# Dipole chains and columnar order: margin comments on an inverse problem

**Beside the pair energy: the premises.** In Gaussian units, two point dipoles separated by $\mathbf r=r\hat{\mathbf r}$ in a uniform liquid of relative permittivity $\varepsilon_f$ have the energy

$$U=\frac{\boldsymbol\mu_1\cdot\boldsymbol\mu_2-3(\boldsymbol\mu_1\cdot\hat{\mathbf r})(\boldsymbol\mu_2\cdot\hat{\mathbf r})}{\varepsilon_f r^3}.\tag{1}$$

This dipole–dipole term of the multipole expansion fixes our convention for $\mu$; vacuum corresponds to $\varepsilon_f=1$.

We model the silica particles of an electrorheological fluid as hard spheres of diameter $a$, at rest, each with a central point dipole along the applied field, the $z$ axis. The magnitude $\mu$ is taken to be the same in every arrangement, so the coupling to the applied field drops out of energy differences. Energies are sums of (1), counted from widely separated spheres, and their scale is

$$A=\frac{\mu^2}{\varepsilon_f a^3}.$$

A *chain* is an infinite row of touching spheres along $z$. Two chains are *in register* when their centres lie at the same heights and *staggered* when they are shifted by $a/2$. The body-centred tetragonal (bct) crystal consists of chains through the points $(ib,jb)$ of a square net, shifted by $a/2$ when $i+j$ is odd. Its number density is $n=1/(ab^2)$.

**Beside the data: what is to be found.** The following values were made for this exercise and are rounded as data are. Their standard errors are independent.

| Quantity | Value | Standard error |
|---|---|---|
| $E_c$, energy per sphere of an isolated chain | −30.1 eV | 0.2 eV |
| $W$, energy of one sphere with a whole chain, in the staggered position | −1.03 eV | 0.03 eV |
| $\rho_0$, distance of that sphere from the chain axis | 1300 nm | 10 nm |
| $E_b$, energy per sphere of a needle-shaped bct crystal along $z$ | −38.1 eV | 0.2 eV |

The liquid has the assumed permittivity $\varepsilon_f=$ 2.5. We seek the model's $\mu$, $a$ and $b$ with their errors, and ask whether neighbouring chains touch.

**Beside the chain energy: which factor 2 survives.** Two head-to-tail dipoles $l$ spacings apart have the energy $-2A/l^3$. Each dipole has two partners at that distance, and each pair energy is shared between two dipoles. These two factors cancel, leaving the 2 of the angular factor:

$$E_c=-2A\sum_{l=1}^{\infty}\frac1{l^3}=-2\zeta(3)A.\tag{2}$$

Numerically, $-2\zeta(3)=$ -2.404.

**Beside the Bessel series: where the power law goes.** For two moments along $+z$, at lateral distance $\rho$ and height difference $z$, (1) reads $U=(\mu^2/\varepsilon_f)f(z)$ with

$$f(z)=\frac{\rho^2-2z^2}{(\rho^2+z^2)^{5/2}}=-\frac{\partial^2}{\partial z^2}\frac1{\sqrt{\rho^2+z^2}}.$$

The Fourier transform of $(\rho^2+z^2)^{-1/2}$ is $2K_0(|k|\rho)$, where $K_0$ is the modified Bessel function of the second kind. Hence $\tilde f(k)=2k^2K_0(|k|\rho)$. For $\rho>0$, $f$ is smooth and falls as $|z|^{-3}$, so Poisson's summation formula applies:

$$\sum_l f(z-la)=\frac1a\sum_{m=-\infty}^{\infty}\tilde f\!\left(\frac{2\pi m}{a}\right)e^{2\pi \mathrm i mz/a}.$$

The term $m=0$ vanishes because $k^2K_0(|k|\rho)\to0$ as $k\to0$. Pairing $m$ with $-m$ gives the energy of a dipole with a parallel chain as $A\,g(\rho/a,z/a)$, where

$$g(x,t)=16\pi^2\sum_{m=1}^{\infty}m^2K_0(2\pi mx)\cos(2\pi mt).\tag{3}$$

Since $K_0(w)\sim\sqrt{\pi/2w}\,e^{-w}$ at large $w$, the interaction of chains in register or staggered decays exponentially, with the length $a/2\pi$. In register every term is positive, and parallel chains repel. Reversing one chain changes the sign of all terms; staggering it changes the sign of those with odd $m$.

**Beside the sum over columns: the hidden sample shape.** Give column $(i,j)$ the direction $\sigma_{ij}=\pm1$ and the shift $t_{ij}a$ relative to the column at the origin. With $y=b/a$ and $s=\sqrt{i^2+j^2}$, the energy per dipole of a lattice of equivalent sites is $Ae$, where

$$e=-2\zeta(3)+\frac12\sum_{(i,j)\ne(0,0)}\sigma_{ij}\,g(ys,t_{ij}).\tag{4}$$

A three-dimensional sum of (1) over parallel moments converges conditionally. In (4) each chain is completed before the next is added, so the sample becomes infinitely long before it becomes wide: it is a needle along $z$. The values of (3) and (4) below use $m\le3$ and $|i|,|j|\le2$.

The simple cubic lattice has $y=1$, $t_{ij}=0$ and $A=n\mu^2/\varepsilon_f$. Three patterns of columns give:

| Pattern | $\sigma_{ij}$ | Energy in units of $n\mu^2/\varepsilon_f$ |
|---|---|---|
| ferroelectric | $1$ | $e_F=$ -2.094 |
| striped | $(-1)^i$ | $e_S=$ -2.422 |
| checkerboard of antiparallel columns | $(-1)^{i+j}$ | $e_C=$ -2.677 |

The Lorentz construction checks the first entry. The dipoles inside a sphere centred on a site give no field there, by cubic symmetry. The wall of that spherical cavity contributes $4\pi n\mu/3\varepsilon_f$, and the remote ends of the needle contribute nothing. Multiplying by $-\mu/2$ gives $-2\pi n\mu^2/3\varepsilon_f$, and $-2\pi/3=$ -2.094 agrees with $e_F$.

**Beside “ground state”: the Luttinger–Tisza bound.** For this comment, remove the applied field and let moments of fixed length point in any directions on the simple cubic lattice, with a pattern that repeats after $2a$ along each axis. Their unit vectors can be expanded as

$$\mathbf u(\mathbf R)=\sum_{\mathbf k}\mathbf c_{\mathbf k}\,e^{\mathrm i\mathbf k\cdot\mathbf R},\qquad\sum_{\mathbf k}|\mathbf c_{\mathbf k}|^2=1,$$

over the eight wave vectors whose components are $0$ or $\pi/a$. The phases are $\pm1$, so the $\mathbf c_{\mathbf k}$ are real. Orthogonality of the waves gives

$$e=\sum_{\mathbf k}\mathbf c_{\mathbf k}^{T}M(\mathbf k)\,\mathbf c_{\mathbf k},\qquad M(\mathbf k)=\frac{a^3}{2}\sum_{\mathbf R\ne0}e^{\mathrm i\mathbf k\cdot\mathbf R}\,\frac{\mathbb 1-3\hat{\mathbf R}\hat{\mathbf R}^{T}}{R^3}.$$

For $\mathbf k=0$ we take a needle of square cross-section. For the other waves a cell of edge $2a$ has no net moment, so the sum taken cell by cell converges absolutely and is independent of shape. Mirror planes make each $M$ diagonal, each $M$ is traceless, and equivalent axes have equal entries. The three column sums therefore fix all the eigenvalues:

| $\mathbf ka$ | $M_{xx}$ | $M_{yy}$ | $M_{zz}$ |
|---|---|---|---|
| $(0,0,0)$ | $-e_F/2$ | $-e_F/2$ | $e_F$ |
| $(\pi,0,0)$ | $-2e_S$ | $e_S$ | $e_S$ |
| $(\pi,\pi,0)$ | $-e_C/2$ | $-e_C/2$ | $e_C$ |
| $(\pi,\pi,\pi)$ | $0$ | $0$ | $0$ |

The remaining four wave vectors follow by permuting axes. The lowest eigenvalue is $e_C$, and the normalisation of the $\mathbf c_{\mathbf k}$ gives $e\ge e_C$. This bound uses the mean square length of the $\mathbf u$, a weaker condition than unit length at every site. The checkerboard $\mathbf u=(-1)^{i+j}\hat{\mathbf z}$ meets the stronger condition and reaches the bound. It is thus a ground state among patterns of period $2a$, and lies below the ferroelectric needle.

**Beside the bct lattice: staggering replaces reversal.** In the model fluid all moments follow the field, so $\sigma_{ij}=1$. Inserting the bct shifts into (4) gives

$$e_b(y)=-2\zeta(3)+8\pi^2\sum_{(i,j)\ne(0,0)}\;\sum_{m=1}^{\infty}(-1)^{m(i+j)}m^2K_0(2\pi msy).\tag{5}$$

As a check, the points form a body-centred cubic lattice at $y=1/\sqrt2$, with $n=2/a^3$, and (5) returns the Lorentz value $-4\pi/3$. Hard spheres require $b^2+a^2/4\ge a^2$, that is, $y\ge\sqrt3/2$. At contact, $e_b=$ -3.050.

**Beside the inversion: why each root is unique.** Because $K_0'=-K_1$, the slope of a term in (5) has a magnitude proportional to $m^3sK_1(2\pi msy)$. The four terms with $m=s=1$ have positive slope. The function $e^wK_1(w)$ decreases with $w$, so for $y\ge\sqrt3/2$ the summed magnitudes of all other slopes, divided by the slope of those four terms, cannot exceed

$$B=\frac14\sum_{(i,j)\ne(0,0)}\;\sum_{m=1}^{\infty}m^3s\,e^{-\pi\sqrt3\,(ms-1)}-1.$$

The sum gives $B=$ 0.20, which is less than 1. Thus $e_b$ rises monotonically from its contact value towards $-2\zeta(3)$. The terms with $s=1$ are those of $g(x,\tfrac12)$, so the same bound shows that this function rises monotonically to zero for $x\ge\sqrt3/2$: staggered chains attract. Each admissible energy therefore belongs to a single distance. In particular, the model requires $1<E_b/E_c\le$ 1.269, and the data give 1.266.

**Beside the solution: one unknown at a time.** Equation (2) fixes the energy scale, $A=-E_c/2\zeta(3)=$ 12.52 eV. The other two energies then become equations for pure numbers:

$$g(x,\tfrac12)=\frac WA,\qquad e_b(y)=\frac{E_b}{A},\qquad x=\frac{\rho_0}{a}.\tag{6}$$

Their right-hand sides are −0.0823 and −3.043, and their roots are $x=$ 1.083 and $y=$ 0.868. The distance $\rho_0$ supplies the unit of length:

- $a=\rho_0/x=$ 1200 nm;
- $b=ya=$ 1041 nm;
- $\mu=\sqrt{\varepsilon_fAa^3}=$ 9.31 × 10⁶ D, where $1\ \mathrm D=10^{-18}$ statC cm.

The data determine the combination $\mu^2/\varepsilon_f$. The inferred moment scales as the square root of the assumed permittivity, while $A$, $a$ and $b$ are independent of it.

**Beside the error bars: how the errors carry through.** Let $\eta_c,\eta_W,\eta_b,\eta_\rho$ be small relative changes of $E_c,W,E_b,\rho_0$, with $\varepsilon_f$ held fixed. Define the logarithmic slopes at the roots,

$$p=-\frac{x}{g}\frac{\partial g(x,\tfrac12)}{\partial x},\qquad q=-\frac{y}{e_b}\frac{de_b}{dy}.$$

Differentiating (3) and (5) gives $p=$ 7.27 and $q=$ 1.18. To first order, (2) and (6) become

$$\eta_c=\frac{\delta A}{A},\qquad\eta_W=\frac{\delta A}{A}-p\left(\eta_\rho-\frac{\delta a}{a}\right),\qquad\eta_b=\frac{\delta A}{A}-q\,\frac{\delta y}{y}.$$

Solving these, and using $b=ya$ and $\mu^2=\varepsilon_fAa^3$, we find

$$\frac{\delta a}{a}=\frac{\eta_W-\eta_c}{p}+\eta_\rho,\qquad\frac{\delta y}{y}=\frac{\eta_c-\eta_b}{q},$$

$$\frac{\delta b}{b}=\left(\frac1q-\frac1p\right)\eta_c+\frac{\eta_W}{p}-\frac{\eta_b}{q}+\eta_\rho,$$

$$\frac{\delta\mu}{\mu}=\left(\frac12-\frac3{2p}\right)\eta_c+\frac{3\eta_W}{2p}+\frac32\eta_\rho.$$

The inferred $A$, $a$ and $y$ are correlated through $\eta_c$, which is why its coefficients are collected before squaring. The data are independent, so each contributes its relative standard error times the magnitude of its coefficient, and the contributions add in quadrature. In percent:

| Parameter | From $E_c$ | From $W$ | From $E_b$ | From $\rho_0$ | Total |
|---|---|---|---|---|---|
| $a$ | 0.0914 | 0.401 | 0 | 0.769 | 0.872 |
| $y$ | 0.562 | 0 | 0.444 | 0 | 0.717 |
| $b$ | 0.471 | 0.401 | 0.444 | 0.769 | 1.08 |
| $\mu$ | 0.195 | 0.601 | 0 | 1.15 | 1.32 |

The standard errors are therefore 10 nm for $a$, 11 nm for $b$ and 1.2 × 10⁵ D for $\mu$.

**Beside the two slopes: which datum matters.** The large-argument form of the first term of (3) gives $p\approx2\pi x+\tfrac12=$ 7.31. This steep dependence divides the error of $W$. Although $W$ has the largest relative error of the four data, 2.9 %, the largest contribution to the errors of $a$ and $\mu$ comes from $\rho_0$.

The slope $q$ is smaller than $p$ because the chain's own energy, which does not depend on $b$, makes up most of $E_b$. The share due to other chains is $1-E_c/E_b=$ 0.21, and $q$ is this share times the magnitude of the logarithmic slope of the interchain energy, 5.6.

**Beside the result: contact, and what is held fixed.** The ratio $y=$ 0.868 ± 0.006 lies within one standard error of $\sqrt3/2=$ 0.866. The data are thus consistent with touching chains, the minimum of (5) allowed by the hard cores. The volume fraction $\pi/6y^2$ has twice the relative error of $y$ and equals 0.695 ± 0.010, against $2\pi/9=$ 0.698 at contact.

Compared with the datum $E_b/A=$ −3.043, the bct energy $e_b(y)$ of (5), plotted at fixed $a$ and $\mu$, reaches the same value at $y=$ 0.868, almost on the contact line $y=\sqrt3/2$. The part of the curve to the left of that line is excluded by the hard cores. To the right, the attraction between the chains dies away exponentially and the energy rises towards the isolated-chain value $-2\zeta(3)=$ -2.404.

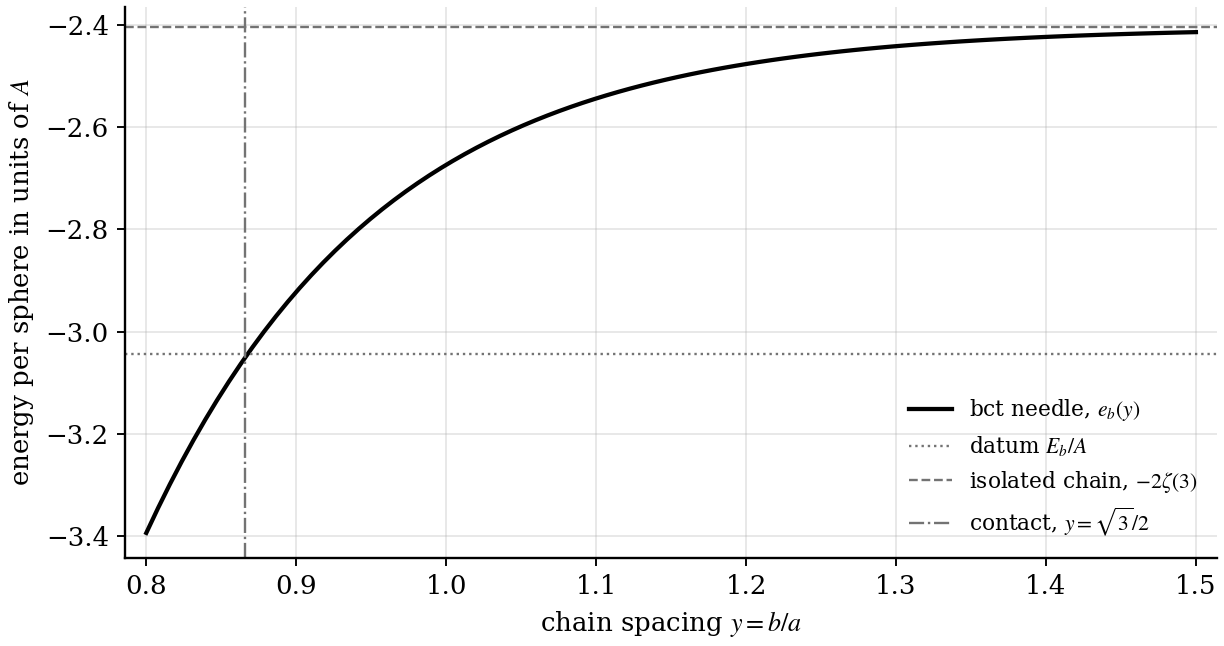

With the inferred $A$, the same spheres touching on a simple cubic lattice would have −26.2 eV each as a ferroelectric needle and −33.5 eV as antiparallel columns. Both energies lie above $E_b$, so at equal diameter and moment the bct crystal is the lowest of the three. At equal number density and moment the comparison uses the unit $n\mu^2/\varepsilon_f=A/y^2$. In that unit the bct energy is $y^2e_b=$ −2.29, below the ferroelectric value −2.09 and above the Luttinger–Tisza value −2.68.